The Ornstein–Uhlenbeck propagator and Mehler's formula

1. Premises and conventions

I consider a probability density p(x,t) on the whole real line which, for t > 0, obeys

    ∂p/∂t = Lp,   Lp = γ ∂(xp)/∂x + D ∂²p/∂x².   (1)

The coefficients γ and D are positive constants; γ is an inverse time and D has the dimension of x² divided by time. Equation (1) is the continuity equation for the current J = −γxp − D ∂p/∂x, so it describes diffusion together with a drift velocity −γx toward the origin.

I look for solutions that are continuously differentiable once in t and twice in x, and for which p, xp and ∂p/∂x vanish as |x| → ∞. I also require that, on each closed bounded interval of positive times, the moduli of p, xp and the x derivatives in (1) lie below one integrable function of x. These conditions let me differentiate under the integral sign and drop boundary terms when I integrate by parts. Integrals without limits run over the real line.

The propagator G(x,t|x₀) is the probability density in this class that solves (1) and starts from the point x₀, in the sense that

    ∫ f(x) G(x,t|x₀) dx → f(x₀)   as t → 0⁺   (2)

for every bounded continuous function f. I use the abbreviations

    σ² = D/γ,   r = e^(−γt),   y = x/σ,   y₀ = x₀/σ,   (3)

with σ > 0, so that 0 < r < 1 for t > 0. I write φ(y) = (2π)^(−1/2) e^(−y²/2) for the standard normal density, and I take as known the Gaussian Fourier pair

    ∫ e^(iky) φ(y) dy = e^(−k²/2),
    φ(y) = (1/2π) ∫ e^(−iky − k²/2) dk.   (4)

2. The propagator from its Fourier transform

I define P(k,t) = ∫ e^(ikx) G(x,t|x₀) dx. Differentiation with respect to k gives ∫ xG e^(ikx) dx = −i ∂P/∂k. One integration by parts then transforms the drift term:

    ∫ e^(ikx) ∂(xG)/∂x dx = −ik ∫ xG e^(ikx) dx = −k ∂P/∂k.

Two integrations by parts turn ∂²G/∂x² into −k²P. Equation (1) therefore becomes an equation of first order,

    ∂P/∂t + γk ∂P/∂k = −Dk²P.   (5)

I solve it along characteristics. For fixed k and t, I set κ(s) = k e^(−γ(t−s)) for 0 < s ≤ t. This curve satisfies dκ/ds = γκ, ends at κ(t) = k, and tends to kr as s → 0. By the chain rule and (5),

    d P(κ(s),s)/ds = −D κ(s)² P(κ(s),s).

Integrating this linear ordinary equation from a small time ε up to t, I find

    P(k,t) = P(κ(ε),ε) exp[−D ∫ κ(s)² ds],   with s from ε to t.

Condition (2) says that G converges weakly to the point mass at x₀. By Lévy's continuity theorem its Fourier transform then converges to e^(ikx₀), uniformly on bounded intervals of k. Hence P(κ(ε),ε) → e^(ikrx₀) as ε → 0. In the same limit the integral in the exponent becomes

    D ∫₀ᵗ k² e^(−2γ(t−s)) ds = Dk²(1 − r²)/(2γ).

Putting the two factors together, I obtain

    P(k,t) = exp(ikm − k²v/2),   (6)

where

    m = x₀ e^(−γt),   v = (D/γ)(1 − e^(−2γt)) = σ²(1 − r²).   (7)

By (4), after a shift by m and a change of scale by √v, this is the transform of a Gaussian with mean m and variance v:

    G(x,t|x₀) = (2πv)^(−1/2) exp[−(x − m)²/(2v)].   (8)

A continuous density is determined by its Fourier transform, so there is at most one propagator in my class, and (8) is the candidate.

3. Verification and first consequences

To establish existence I substitute (8) into (1). With z = x − m, and a dot for the time derivative,

    (∂G/∂t)/G = ṁ z/v + (v̇/2)(z²/v² − 1/v).

The space derivatives are ∂G/∂x = −(z/v)G and ∂²G/∂x² = (z²/v² − 1/v)G. Using x = z + m in the drift term, I get

    (LG)/G = γ − γ(z + m)z/v + D(z²/v² − 1/v)
           = −γm z/v + (D − γv)(z²/v² − 1/v).

The two expressions agree for all z if

    ṁ = −γm,   v̇ = 2D − 2γv.   (9)

The functions (7) satisfy both equations, since v̇ = 2Dr² and 2D − 2γv = 2D − 2D(1 − r²) = 2Dr². On a closed bounded interval of positive times, m is bounded and v stays between two positive numbers. The Gaussian decay of (8) then supplies the integrable bound required in section 1.

For the initial condition I substitute x = m + w√v, which gives

    ∫ f(x) G(x,t|x₀) dx = ∫ f(m + w√v) φ(w) dw.   (10)

The choice f = 1 shows that G is normalised. As t → 0⁺ I have m → x₀ and v → 0, so for bounded continuous f dominated convergence gives (2). Thus (8) is the propagator.

Two limits follow from (7). If γ → 0 at fixed D and t, then m → x₀ and v → 2Dt, and G becomes the kernel of free diffusion. If t → ∞ at fixed γ, then m → 0 and v → σ², and G tends, for every starting point, to

    pₛ(x) = φ(x/σ)/σ.   (11)

Because dpₛ/dx = −(γx/D)pₛ, the current J vanishes for this density, and it is stationary.

Two successive propagations compose according to

    ∫ G(x,t₂|x′) G(x′,t₁|x₀) dx′ = G(x,t₁ + t₂|x₀).   (12)

To prove this I transform the left side with respect to x, exchanging the integrals by Fubini's theorem, and apply (6) twice. With subscripts marking the two time intervals, the result is exp[ikr₁r₂x₀ − k²(v₂ + r₂²v₁)/2]. Now r₁r₂ = e^(−γ(t₁+t₂)), and

    v₂ + r₂²v₁ = σ²(1 − r₂²) + σ²r₂²(1 − r₁²) = σ²(1 − r₁²r₂²).

These are the values that (7) assigns to the time t₁ + t₂, which proves (12).

From here on I work with the density per unit y, which is g = σG:

    g(y|y₀;r) = [2π(1 − r²)]^(−1/2) exp[−(y − ry₀)²/(2(1 − r²))].   (13)

Dividing by φ(y) adds y²/2 to the exponent. Since y²(1 − r²) − (y − ry₀)² = 2ryy₀ − r²(y² + y₀²), I can write g = φ(y) M(y,y₀;r), with

    M(y,y₀;r) = (1 − r²)^(−1/2) exp{[2ryy₀ − r²(y² + y₀²)]/[2(1 − r²)]}.   (14)

The function M is symmetric in y and y₀. Consequently G(x,t|x₀)pₛ(x₀) = G(x₀,t|x)pₛ(x), which is the condition of detailed balance.

4. Eigenfunctions and eigenvalues

In the variable y the relation D/σ² = γ gives L = γA, where, with primes on functions of y denoting derivatives,

    Af = (yf)′ + f″ = f + yf′ + f″.   (15)

I define the functions uₙ and the Hermite polynomials Heₙ, for n = 0, 1, 2, …, by

    uₙ(y) = (−d/dy)ⁿ φ(y) = Heₙ(y) φ(y).   (16)

Differentiating once more and using φ′ = −yφ gives Heₙ₊₁ = yHeₙ − Heₙ′. Starting from He₀ = 1, I find He₁ = y, He₂ = y² − 1 and He₃ = y³ − 3y. By induction Heₙ has degree n and leading coefficient 1.

To find the action of A on uₙ, I differentiate (15). This gives (Af)′ = 2f′ + yf″ + f‴, whereas A(f′) = f′ + yf″ + f‴. Therefore

    A(f′) = (Af)′ − f′.

If Af = −nf, it follows that A(f′) = −(n + 1)f′: each differentiation lowers the eigenvalue by one. The chain starts from Aφ = (yφ + φ′)′ = 0, so

    Auₙ = −nuₙ,   Luₙ = −nγuₙ.   (17)

The eigenvalues of L found in this way are −nγ. Each product e^(−nγt)uₙ = rⁿuₙ solves the differential equation (1) and decays at the rate nγ.

For real functions of y, I introduce the inner product (f,h) = ∫ f h φ dy and the norm ‖f‖ = (f,f)^(1/2). For j ≤ n, I insert (16) and integrate by parts n times; the boundary terms vanish because each is a polynomial times φ. This gives

    (Heⱼ,Heₙ) = ∫ Heⱼ (−d/dy)ⁿφ dy = ∫ φ (d/dy)ⁿHeⱼ dy.

The nth derivative is zero for j < n and equals n! for j = n. By the symmetry of the inner product,

    (Heⱼ,Heₙ) = n! δⱼₙ   (18)

for all j and n.

These polynomials are also complete. Suppose that f has finite norm and is orthogonal to every Heₙ, and hence to every power of y. By the Cauchy–Schwarz inequality, |f| φ e^(λ|y|) is integrable for every λ > 0, so ∫ e^(iky) fφ dy is an entire function of k. Its Taylor coefficients at k = 0 are proportional to the moments ∫ yⁿfφ dy, which all vanish. The transform is then identically zero, and f = 0 almost everywhere. The functions Heₙ/√(n!) therefore form an orthonormal basis of the functions of finite norm.

5. Mehler's formula

I need two representations of the Hermite polynomials. The first comes from the Taylor series of the entire function φ(y₀ − s) in s. By (16) this series is Σ sⁿuₙ(y₀)/n!, where sums without limits run over n = 0, 1, 2, …. Division by φ(y₀) gives the generating function

    exp(sy₀ − s²/2) = Σ sⁿ Heₙ(y₀)/n!,   (19)

valid for every complex s. The second comes from applying (−d/dy)ⁿ to the inverse transform in (4), where each derivative brings down a factor ik:

    uₙ(y) = (1/2π) ∫ (ik)ⁿ e^(−iky − k²/2) dk.   (20)

Now let r be any real number with |r| < 1; formulas (13) and (14) make sense on this whole interval. The Gaussian (13) has mean ry₀ and variance 1 − r², so by (4)

    g(y|y₀;r) = (1/2π) ∫ e^(−iky − k²/2) exp(ikry₀ + k²r²/2) dk.

The last factor is the left side of (19) at s = ikr, because −(ikr)²/2 = k²r²/2. Hence

    g(y|y₀;r) = (1/2π) ∫ e^(−iky − k²/2) Σ (ikr)ⁿ Heₙ(y₀)/n! dk.   (21)

Before I exchange sum and integral, I need an integrable bound. The coefficients in (19) arise from multiplying the series of e^(sy₀) and e^(−s²/2). Replacing every coefficient of these two series by its modulus cannot decrease the modulus of any coefficient of the product. Thus

    Σ |kr|ⁿ |Heₙ(y₀)|/n! ≤ exp(|kry₀| + k²r²/2).

The sum of the moduli of the terms under the integral in (21) is therefore at most exp[|kry₀| − (1 − r²)k²/2], which is integrable over k for |r| < 1. Dominated convergence permits integration term by term, and the resulting series converges absolutely. By (20) the nth term is rⁿHeₙ(y₀)uₙ(y)/n!. Returning to x and to r = e^(−γt), I have the eigenfunction expansion of the propagator,

    G(x,t|x₀) = pₛ(x) Σ e^(−nγt) Heₙ(x/σ) Heₙ(x₀/σ)/n!.   (22)

Dividing the same series by φ(y) and comparing with (14), I obtain Mehler's formula:

    Σ rⁿ Heₙ(y) Heₙ(y₀)/n!
      = (1 − r²)^(−1/2) exp{[2ryy₀ − r²(y² + y₀²)]/[2(1 − r²)]}.   (23)

It holds for all real y and y₀ and for −1 < r < 1.

The other normalisation of the Hermite polynomials is Hₙ(ξ) = e^(ξ²) (−d/dξ)ⁿ e^(−ξ²). Setting y = √2 ξ in (16) shows that Heₙ(√2 ξ) = 2^(−n/2) Hₙ(ξ). In this convention (23) reads

    Σ (r/2)ⁿ Hₙ(ξ) Hₙ(ξ₀)/n!
      = (1 − r²)^(−1/2) exp{[2rξξ₀ − r²(ξ² + ξ₀²)]/(1 − r²)}.   (24)

6. Averages and a bound on truncation

To integrate (22) term by term over x, I need convergence in norm. Regarded as a series in y, the left side of (23) has the coefficients cₙ = rⁿHeₙ(y₀)/√(n!) in the orthonormal basis of section 4. The sum of their squares is again of Mehler's form, with y = y₀ and with r² in place of r. I call it K:

    K = Σ cₙ² = M(y₀,y₀;r²) = (1 − r⁴)^(−1/2) exp[r²y₀²/(1 + r²)].   (25)

Since K is finite, the Riesz–Fischer theorem gives convergence in norm. A subsequence of the partial sums then converges almost everywhere to the limit in norm, which must therefore equal the pointwise sum M.

For any f of finite norm, the average over the propagator is ∫ f g dy = (f,M). Continuity of the inner product now gives

    ⟨f⟩ = Σ rⁿ Heₙ(y₀) (f,Heₙ)/n!.   (26)

Choosing f = Heₙ and using (18), I find ⟨Heₙ⟩ = e^(−nγt)Heₙ(y₀), so each Hermite polynomial relaxes with a single exponential. For n = 1 this says ⟨y⟩ = ry₀, and for n = 2 it says ⟨y²⟩ = 1 + r²(y₀² − 1). The variance of y is then 1 − r², in agreement with (7).

Parseval's identity measures the distance from the stationary state:

    ∫ (G − pₛ)²/pₛ dx = ‖M − 1‖² = K − 1
      = r²y₀² + r⁴(y₀² − 1)²/2 + ….

At long times ‖M − 1‖ is therefore proportional to e^(−γt) if x₀ ≠ 0. If x₀ = 0 the first term is absent, and the decay goes as e^(−2γt).

Next I apply (26) to the probability Q that x exceeds a level a at time t. I put b = a/σ and use erfc(z) = (2/√π) ∫ e^(−w²) dw, with w from z to ∞. Direct integration of (8) gives

    Q = (1/2) erfc[(a − m)/√(2v)].   (27)

Its stationary value is Qₛ = (1/2) erfc(b/√2). For the series I take f to be the step function χ, equal to 1 for y > b and to 0 elsewhere. Then (χ,He₀) = Qₛ. For n ≥ 1 the relation uₙ = −uₙ₋₁′ gives (χ,Heₙ) = uₙ₋₁(b) = Heₙ₋₁(b)φ(b). So Q is the limit, as N → ∞, of

    Q(N) = Qₛ + φ(b) Σ[n = 1 to N] rⁿ Heₙ(y₀) Heₙ₋₁(b)/n!,   (28)

with Q(0) = Qₛ.

Let Δ be the part of the series (23) with n > N, so that Q − Q(N) = (χ,Δ). Because Δ is orthogonal to constants, I may replace χ by χ − Qₛ, whose squared norm is Qₛ(1 − Qₛ). The squared norm of Δ is K minus the squares of the retained coefficients. The Cauchy–Schwarz inequality then gives

    |Q − Q(N)| ≤ B(N),
    B(N)² = Qₛ(1 − Qₛ) {K − Σ[n = 0 to N] r²ⁿ Heₙ(y₀)²/n!}.   (29)

7. The harmonic-oscillator density matrix

I remove the first derivative from A by writing f = e^(−y²/4)ψ. Then yf + f′ = e^(−y²/4)(ψ′ + yψ/2), and one more differentiation gives

    Af = e^(−y²/4) (d/dy − y/2)(ψ′ + yψ/2)
       = −e^(−y²/4) [−ψ″ + (y²/4)ψ − ψ/2].   (30)

I compare this with a quantum oscillator of mass μ, angular frequency ω and coordinate q, whose Hamiltonian is

    Ĥ = −(ħ²/2μ) d²/dq² + μω²q²/2.

I set q = ℓy with ℓ² = ħ/(2μω). The kinetic coefficient becomes ħ²/(2μℓ²) = ħω, and the potential becomes ħωy²/4, so Ĥ = ħω(−d²/dy² + y²/4). Equation (30) is thus the operator identity

    −e^(y²/4) A e^(−y²/4) = Ĥ/(ħω) − 1/2.   (31)

By (17), e^(y²/4)uₙ is an eigenfunction of the left side with eigenvalue n. Normalising it with (18), I get the energies and wave functions

    Eₙ = ħω(n + 1/2),   ψₙ(q) = Heₙ(y) [φ(y)/(ℓ n!)]^(1/2).   (32)

Multiplication by (φ/ℓ)^(1/2) maps the functions of finite norm onto the square-integrable functions of q and preserves inner products. The ψₙ are therefore a complete orthonormal set.

For an inverse thermal energy β > 0, I define the unnormalised density matrix as the kernel of e^(−βĤ):

    ρ(q,q₀;β) = Σ e^(−βEₙ) ψₙ(q) ψₙ(q₀).

I put q₀ = ℓy₀ and θ = βħω, and I identify r with e^(−θ), which means θ = γt. Then e^(−βEₙ) = e^(−θ/2)rⁿ, and (23) sums the series:

    ℓρ = e^(−θ/2) [φ(y)φ(y₀)]^(1/2) M(y,y₀;r).   (33)

Since σG = φ(y)M, the two kernels are related by

    ℓ ρ(ℓy,ℓy₀;β) = e^(−θ/2) e^((y² − y₀²)/4) σ G(σy,θ/γ|σy₀).   (34)

The factor e^(−θ/2) comes from the ground-state energy ħω/2, and the factor e^((y² − y₀²)/4) comes from the similarity transformation (31). Both are nonzero, so either kernel determines the other.

To make (33) explicit I collect its exponent:

    −(y² + y₀²)/4 + [2ryy₀ − r²(y² + y₀²)]/[2(1 − r²)]
      = −[(1 + r²)(y² + y₀²) − 4ryy₀]/[4(1 − r²)].

With r = e^(−θ) I have (1 + r²)/(1 − r²) = coth θ and 2r/(1 − r²) = 1/sinh θ. The prefactor in (33) is {r/[2π(1 − r²)]}^(1/2) = (4π sinh θ)^(−1/2). Hence

    ℓρ = (4π sinh θ)^(−1/2) exp{−[(y² + y₀²) cosh θ − 2yy₀]/(4 sinh θ)},   (35)

or, in the oscillator's own variables,

    ρ(q,q₀;β) = [μω/(2πħ sinh θ)]^(1/2)
      × exp{−μω[(q² + q₀²) cosh θ − 2qq₀]/(2ħ sinh θ)}.   (36)

Each step from (23) to (36) can be reversed. For 0 < r < 1, the Hermite expansion of the propagator, Mehler's formula and the closed form of the density matrix are thus one identity written in three sets of variables.

The trace provides a check. At y = y₀ the exponent of (13) is −(1 − r)²y²/[2(1 − r²)], and the Gaussian integral gives

    ∫ G(x,t|x) dx = 1/(1 − r) = Σ e^(−nγt).

On the diagonal the similarity factor in (34) equals 1. The partition function is therefore

    Z = ∫ ρ(q,q;β) dq = e^(−θ/2)/(1 − e^(−θ)) = 1/[2 sinh(θ/2)],

which equals the geometric sum Σ e^(−βEₙ) formed from (32).

8. Numerical illustration: Johnson noise on an RC circuit

I take an ideal capacitor C in parallel with an ideal resistor R at temperature T, all three quantities being constant. I represent the thermal noise of the resistor by the classical Nyquist source: a Gaussian white-noise current I(t), independent of the initial voltage, with zero mean and

    ⟨I(t)I(t′)⟩ = (2k_BT/R) δ(t − t′),

where k_B is the Boltzmann constant. The results below belong to this model. Charge conservation gives C dV/dt = −V/R + I for the capacitor voltage V. With γ = 1/(RC) and V(0) = V₀, its solution is

    V(t) = V₀ e^(−γt) + (1/C) ∫₀ᵗ e^(−γ(t−s)) I(s) ds.

This is linear in a Gaussian process, so V(t) is Gaussian. Its mean is V₀e^(−γt). The delta function reduces its variance to a single integral,

    [2k_BT/(RC²)] ∫₀ᵗ e^(−2γ(t−s)) ds = (k_BT/C)(1 − e^(−2γt)).

Comparison with (7) shows that the density of V is the propagator (8), with x = V, x₀ = V₀ and

    γ = 1/(RC),   D = k_BT/(RC²),   σ² = k_BT/C.   (37)

The resistance sets the decay rates n/(RC) and cancels from the stationary variance. The stationary mean energy of the capacitor is Cσ²/2 = k_BT/2.

For R = 1 MΩ, C = 1 pF and T = 300 K, equation (37) gives a time constant RC = 1 µs, a diffusion coefficient D = 0.00414 V²/s and a stationary root-mean-square voltage σ = 64.4 µV.

I start the capacitor at V₀ = 150 µV and ask for the probability that its voltage is above a = 100 µV at the time t = 1 µs. The scaled quantities are y₀ = 2.331, b = 1.554 and r = 0.3679. By (7) the mean has fallen to m = 55.2 µV, and the standard deviation has grown to √v = 59.8 µV. The closed form (27) gives Q = 0.226957, which is 3.78 times the stationary value Qₛ = 0.060115.

For the expansion, (25) gives K = 1.929. The partial sums (28), their errors and the bounds (29) are:

    N    Q(N)        |Q − Q(N)|    B(N)
    0    0.060115    0.17    0.23
    1    0.162407    0.065    0.10
    2    0.218003    0.0090    0.028
    3    0.225940    0.0010    0.0035
    5    0.226814    1.4 × 10⁻⁴    0.0012
    8    0.226957    2.0 × 10⁻⁷    4.2 × 10⁻⁵

Each error lies below its bound, and the modes up to n = 3 already give Q to better than one percent.

The plot below shows the closed form (27) and the partial sums (28) with N = 1, 2, 3 and 5 as functions of time, for the same circuit with V₀ = 150 µV and a = 100 µV; the table corresponds to the line t = RC. At times much shorter than RC, where r is close to 1, these few modes do not reproduce Q. Because the nth mode decays as e^(−nγt), fewer terms are needed as time goes on, and the mode n = 1 alone describes the final approach to Qₛ.

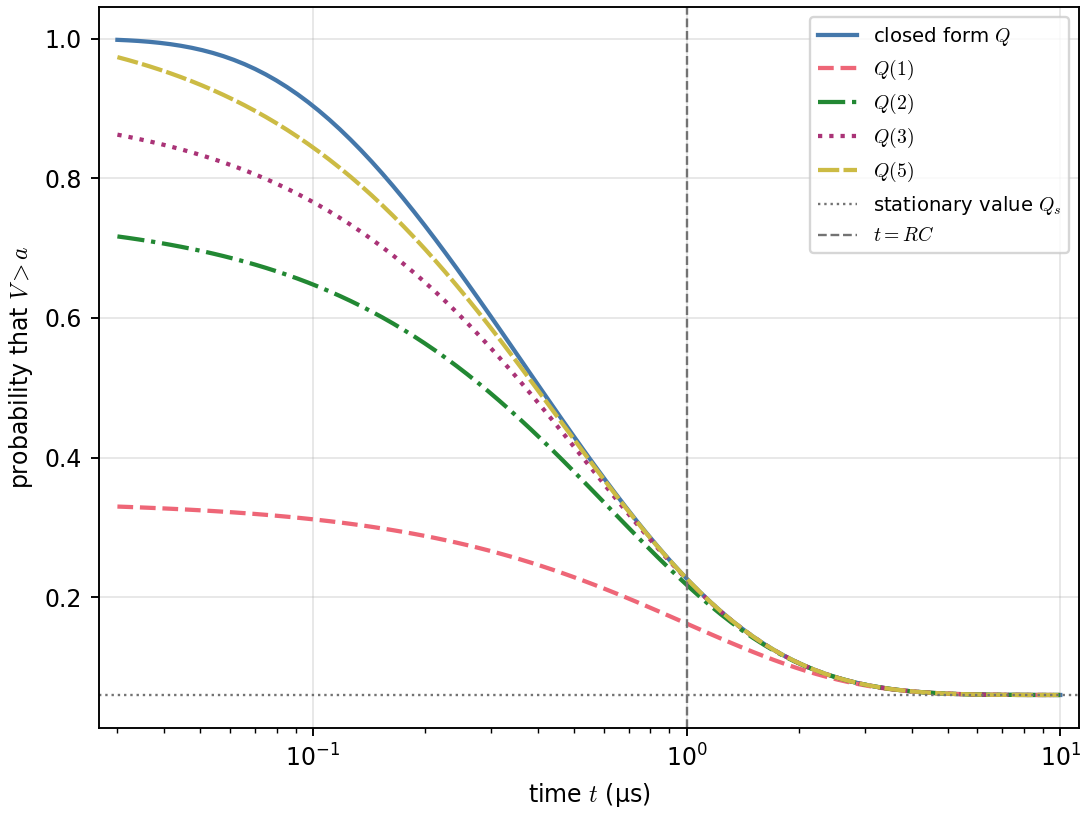

Finally I evaluate the probability density at V = a from both kernels. The Gaussian (8) gives G = 5.036 mV⁻¹. The corresponding oscillator has θ = t/(RC) = 1, so its inverse temperature is fixed by the elapsed time, while the temperature of the resistor enters through σ. At y = b, equation (35) gives ℓρ = 0.09245. Solving (34) for the propagator, I obtain

    G = (1/σ) e^(θ/2) e^((y₀² − b²)/4) ℓρ = 5.036 mV⁻¹,

in agreement with the direct value.